# Ripple instability from finite atom size

**Student:** The beam is vertical, so equal horizontal widths receive equal flux. A ridge and a valley should then thicken at the same rate, and a ripple should neither grow nor shrink.

**Lecturer:** That conclusion assumes that each atom joins the film exactly below the point from which it fell. An atom of finite size can touch a slope beside its line of fall. If its volume joins the film where it touches, ridges collect more than valleys. With surface diffusion included, the linear growth law is

$$h_t=F-Fs\,h_{xx}-K\,h_{xxxx}.$$

**Student:** Then I want every premise before the first derivative.

**Lecturer:** Here they are. Subscripts $x$ and $t$ on $h$ denote partial derivatives.

1. **Profile.** The film height $h(x,t)$ is smooth, single-valued, periodic in $x$ and uniform along $y$. It follows the centres of the outermost atoms.
2. **Beam.** Atoms fall straight down, spread evenly over the horizontal plane, and all stick. The flux $F>0$ is the film volume delivered per horizontal area and time, so it is also the growth rate of a flat film.
3. **Capture.** An atom is caught when its centre first comes within a distance $s>0$ of the profile. It is then drawn along the shortest line to the profile, and its volume is added at the foot of that line.
4. **Surface diffusion.** Atoms move along the surface down the gradient of their chemical potential. The volume per atom $\Omega$, the isotropic surface energy per area $\gamma$, and the product $M=D_sn_s$ are constants. Here $D_s$ is the surface diffusivity and $n_s$ the number of mobile atoms per area. There is no evaporation and no bulk diffusion.
5. **Small ripples.** Terms of first order in the deviation from a flat film are kept. The profile also satisfies $s\,h_{xx}<(1+h_x^2)^{3/2}$ everywhere.

## Where a falling atom touches

**Student:** Premise 3 speaks of a first approach. How do you know which point of the film the atom meets first?

**Lecturer:** Let the centre fall along the vertical line at abscissa $X$. Since the profile is uniform along $y$, the nearest point lies in the same cross-section. The centre is within $s$ of the profile point $(x,h(x))$ once it has dropped to the height

$$h(x)+\sqrt{s^2-(X-x)^2},\qquad |X-x|\le s.$$

The first capture happens at the largest of these heights. So we maximise over $x$ at fixed $X$. The derivative is

$$h_x+\frac{X-x}{\sqrt{s^2-(X-x)^2}}.$$

It tends to $+\infty$ at the left end, $x\to X-s$, and to $-\infty$ at the right end, $x\to X+s$. The maximum therefore lies inside the interval, where the derivative vanishes. Solving for $X-x$ gives

$$X=x-\frac{s\,h_x}{\sqrt{1+h_x^2}}.$$

**Student:** That could have several solutions $x$ for one $X$. Then you have found a candidate, not the contact point.

**Lecturer:** Differentiate the right-hand side. Because

$$\frac{d}{dx}\,\frac{h_x}{\sqrt{1+h_x^2}}=\frac{h_{xx}}{(1+h_x^2)^{3/2}},$$

we get

$$\frac{dX}{dx}=1-\frac{s\,h_{xx}}{(1+h_x^2)^{3/2}}.$$

Premise 5 makes this positive. So $X$ increases strictly with $x$, and no two values of $x$ share the same $X$. The candidate is unique, and it is the contact point.

**Student:** And is the line from there to the atom's centre really perpendicular to the film?

**Lecturer:** The upward unit normal is $(-h_x,1)/\sqrt{1+h_x^2}$. A step of length $s$ along it shifts the abscissa by $-s\,h_x/\sqrt{1+h_x^2}$, which is the shift we found. The centres of atoms at capture therefore lie on a curve parallel to the film, at a distance $s$ above it.

## From contact point to growth rate

**Lecturer:** Take the piece of film between $x$ and $x+dx$. It collects the atoms that fall between $X$ and $X+dX$. Per unit length along $y$, their volume in a time $dt$ is $F\,dX\,dt$. The same volume raises the area under the profile by $h_t\,dx\,dt$. Equating the two gives the deposition part of the growth rate,

$$h_t\big|_{\text{dep}}=F\,\frac{dX}{dx}=F\left[1-\frac{s\,h_{xx}}{(1+h_x^2)^{3/2}}\right].$$

**Student:** You equated a volume added to a tilted surface with a vertical rise. Shouldn't a cosine of the slope appear?

**Lecturer:** It appears twice and cancels. A surface element has length $d\ell=\sqrt{1+h_x^2}\,dx$, so its normal velocity is $v_n=F\,dX/d\ell$. A normal velocity $v_n$ raises the height at fixed $x$ at the rate $v_n\sqrt{1+h_x^2}$. The product is $F\,dX/dx$ again.

**Student:** Now the small-slope step.

**Lecturer:** The denominator differs from 1 first at order $h_x^2$, and it multiplies $h_{xx}$, which is already of first order. To first order in the ripple, then,

$$h_t\big|_{\text{dep}}=F-Fs\,h_{xx}.$$

At a ridge top $h_{xx}<0$, so the rate exceeds $F$. At a valley bottom $h_{xx}>0$, so it falls below $F$.

**Student:** You have created extra material at the ridges.

**Lecturer:** It is taken from the valleys. Integrate the full deposition rate over one period $L$. The quantity $X-x$ depends on $h_x$ alone and is therefore periodic, so $X$ advances by exactly $L$. The total is $FL$, as for a flat film.

**Student:** Let me attack premise 3. Suppose the atom touches the slope but leaves its volume at its own abscissa $X$.

**Lecturer:** Then every interval of width $dX$ receives the volume $F\,dX\,dt$ beneath its own line of fall, and $h_t|_{\text{dep}}=F$ for any profile. The destabilising term disappears. Finite size alone therefore doesn't produce it under a vertical beam. It takes finite size together with the transfer of volume to the contact point. The transfer runs toward the ridge, since on a rising slope $h_x>0$ gives $X<x$: the atom is moved uphill, from $X$ to $x$.

## The smoothing term

**Student:** So far every ripple grows. Where does the fourth derivative come from?

**Lecturer:** From surface energy. Per unit length along $y$, the energy of one period is

$$E=\gamma\int_0^L\sqrt{1+h_x^2}\,dx.$$

Change the profile by a small periodic function $\eta(x)$. The first-order change of energy, after integration by parts, is

$$\delta E=\gamma\int_0^L\frac{h_x\eta_x}{\sqrt{1+h_x^2}}\,dx=-\gamma\int_0^L\frac{h_{xx}}{(1+h_x^2)^{3/2}}\,\eta\,dx.$$

The boundary terms cancel by periodicity. Thus each unit of volume added at $x$ costs $-\gamma h_{xx}$ to first order. An atom brings the volume $\Omega$, so its chemical potential relative to a flat surface is

$$\mu=-\gamma\Omega\,h_{xx}.$$

**Student:** A potential isn't a current.

**Lecturer:** The Einstein relation connects them: mobile atoms drift with the velocity $-(D_s/k_BT)\,\mu_x$, where $T$ is the temperature and $k_B$ the Boltzmann constant. Multiplying by $n_s$ gives the number crossing a unit length per time,

$$J=-\frac{M}{k_BT}\,\mu_x=\frac{M\gamma\Omega}{k_BT}\,h_{xxx}.$$

Arc length and $x$ differ at second order in the slope, so $x$ may be used here. Conservation of volume then gives

$$h_t\big|_{\text{diff}}=-\Omega J_x=-K\,h_{xxxx},\qquad K=\frac{M\gamma\Omega^2}{k_BT}.$$

Adding the two contributions yields

$$h_t=F-Fs\,h_{xx}-K\,h_{xxxx}.$$

## Which ripples grow

**Student:** Both correction terms act on a ripple at once. Which one wins?

**Lecturer:** Put a ripple of wavenumber $k=2\pi/\lambda$ on the rising film:

$$h=Ft+A(t)\cos kx.$$

Two derivatives in $x$ multiply the cosine by $-k^2$, and four multiply it by $k^4$. The growth law becomes

$$\frac{dA}{dt}=\sigma(k)\,A,\qquad \sigma(k)=Fs\,k^2-K\,k^4.$$

Its solution is $A(t)=A(0)\,e^{\sigma t}$. For $k>0$, the rate $\sigma$ is positive precisely when $k^2<Fs/K$. In terms of wavelength, ripples grow when

$$\lambda>\lambda_c=2\pi\sqrt{\frac{K}{Fs}}.$$

At $\lambda=\lambda_c$ the amplitude stays constant, and shorter ripples decay.

**Student:** Diffusion acts most weakly on long ripples. So the longest ripple should grow fastest.

**Lecturer:** The driving term also weakens as $k$ decreases, because a long ripple of given amplitude has little curvature. Completing the square settles the competition:

$$\sigma(k)=\frac{F^2s^2}{4K}-K\left(k^2-\frac{Fs}{2K}\right)^2.$$

The squared term can't raise $\sigma$. The maximum therefore occurs where it vanishes, at the wavenumber $k_f$ given by

$$k_f^2=\frac{Fs}{2K}.$$

The fastest wavelength and its growth rate are

$$\lambda_f=2\pi\sqrt{\frac{2K}{Fs}}=\lambda_c\sqrt{2},\qquad \sigma_f=\frac{F^2s^2}{4K}.$$

**Student:** A real profile isn't one cosine. Why should this wavelength show up?

**Lecturer:** A smooth periodic profile is a Fourier sum, and the growth law is linear, so each component evolves with its own $\sigma(k)$. Compare a component of wavenumber $k$ with one at $k_f$. The ratio of their amplitudes changes by the factor

$$e^{-[\sigma_f-\sigma(k)]t}.$$

For $k\ne k_f$ the bracket is positive, so the ratio falls with time for as long as the linear law applies. The component at $\lambda_f$ gains on every other one. Its ridges are spaced $\lambda_f$ apart.

**Student:** And if the film starts perfectly flat?

**Lecturer:** Then $A(0)=0$ for every $k$, and $h=Ft$ solves the equation. The instability amplifies a ripple that is already there.

**Student:** I control thickness, not time. Can you restate the growth that way?

**Lecturer:** The mean thickness deposited is $H=Ft$. The fastest ripple therefore obeys

$$A=A(0)\,e^{H/H_e},\qquad H_e=\frac{F}{\sigma_f}=\frac{4K}{Fs^2}.$$

At fixed $K$ and $s$, $H_e$ is proportional to $1/F$ and $\lambda_f$ to $1/\sqrt{F}$.

## A model germanium film

**Student:** Give me numbers for germanium deposited at 0.05 nm/s and 450 K.

**Lecturer:** The rate and temperature are given, and I take a deposited thickness of 50 nm. The remaining parameters are assumed, so the results belong to a model film. For the mobile-atom product I assume the activated form

$$M=\nu\,e^{-E_a/(k_BT)}.$$

| Assumed parameter | Value |
|---|---|
| capture distance $s$ | 0.25 nm |
| surface energy $\gamma$ | 1 J/m² |
| volume per atom $\Omega$ | 0.023 nm³ |
| prefactor $\nu$ | 10¹³ s⁻¹ |
| activation energy $E_a$ | 1.2 eV |
| initial amplitude $A(0)$ at $\lambda_f$ | 0.1 nm |

These give $M=$ 0.364 s⁻¹ and $K=$ 0.0310 nm⁴/s. The two wavelengths follow:

- ripples grow when they are longer than $\lambda_c=$ 9.89 nm;
- the fastest ripple has $\lambda_f=$ 14.0 nm.

**Student:** How much film does it take before the fastest ripple matters?

**Lecturer:** Its growth rate is $\sigma_f=$ 0.00126 s⁻¹, so its amplitude grows by a factor $e$ for every $H_e=$ 39.6 nm deposited. The 50 nm film takes 1000 s to grow. In that time the amplitude rises from 0.1 nm to 0.353 nm.

**Student:** Is that final ripple still small enough for your linear equation?

**Lecturer:** Check the two parts of premise 5. The largest slope is $k_fA=$ 0.159. The slope factor $(1+h_x^2)^{-3/2}$ that we replaced by 1 then differs from 1 by at most 3.7 percent. The largest value of $s|h_{xx}|$ is $sA\,k_f^2=$ 0.018, which is below 1, so each falling atom still has a unique contact point.

**Student:** One last objection. What if the initial ripple has half the fastest wavelength?

**Lecturer:** Then $k=2k_f$, and substitution gives

$$\sigma(2k_f)=Fs\,(2k_f)^2-K\,(2k_f)^4=-8\,\frac{F^2s^2}{4K}=-8\sigma_f.$$

In the model film that ripple has a wavelength of 6.99 nm, which is below $\lambda_c$. Its amplitude shrinks by a factor $e$ for every 4.95 nm deposited, while the amplitude of a ripple at $\lambda_f$ grows by a factor $e$ for every 39.6 nm.

Which wavelengths stand out as the model film thickens? The plot shows the ratio $A/A(0)$ against $\lambda$ after 25 nm and 50 nm have been deposited, with the rate held at 0.05 nm/s, the temperature at 450 K and the other parameters as in the table. Both curves pass through 1 at $\lambda_c$ and peak at $\lambda_f$, with the higher peak for the thicker film, while a ripple of wavelength $\lambda_f/2$ has almost vanished in both.

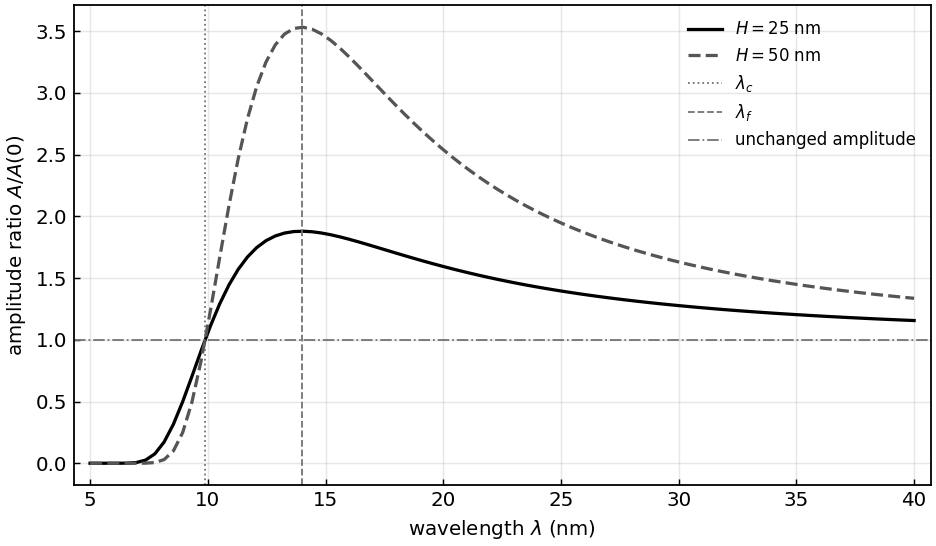

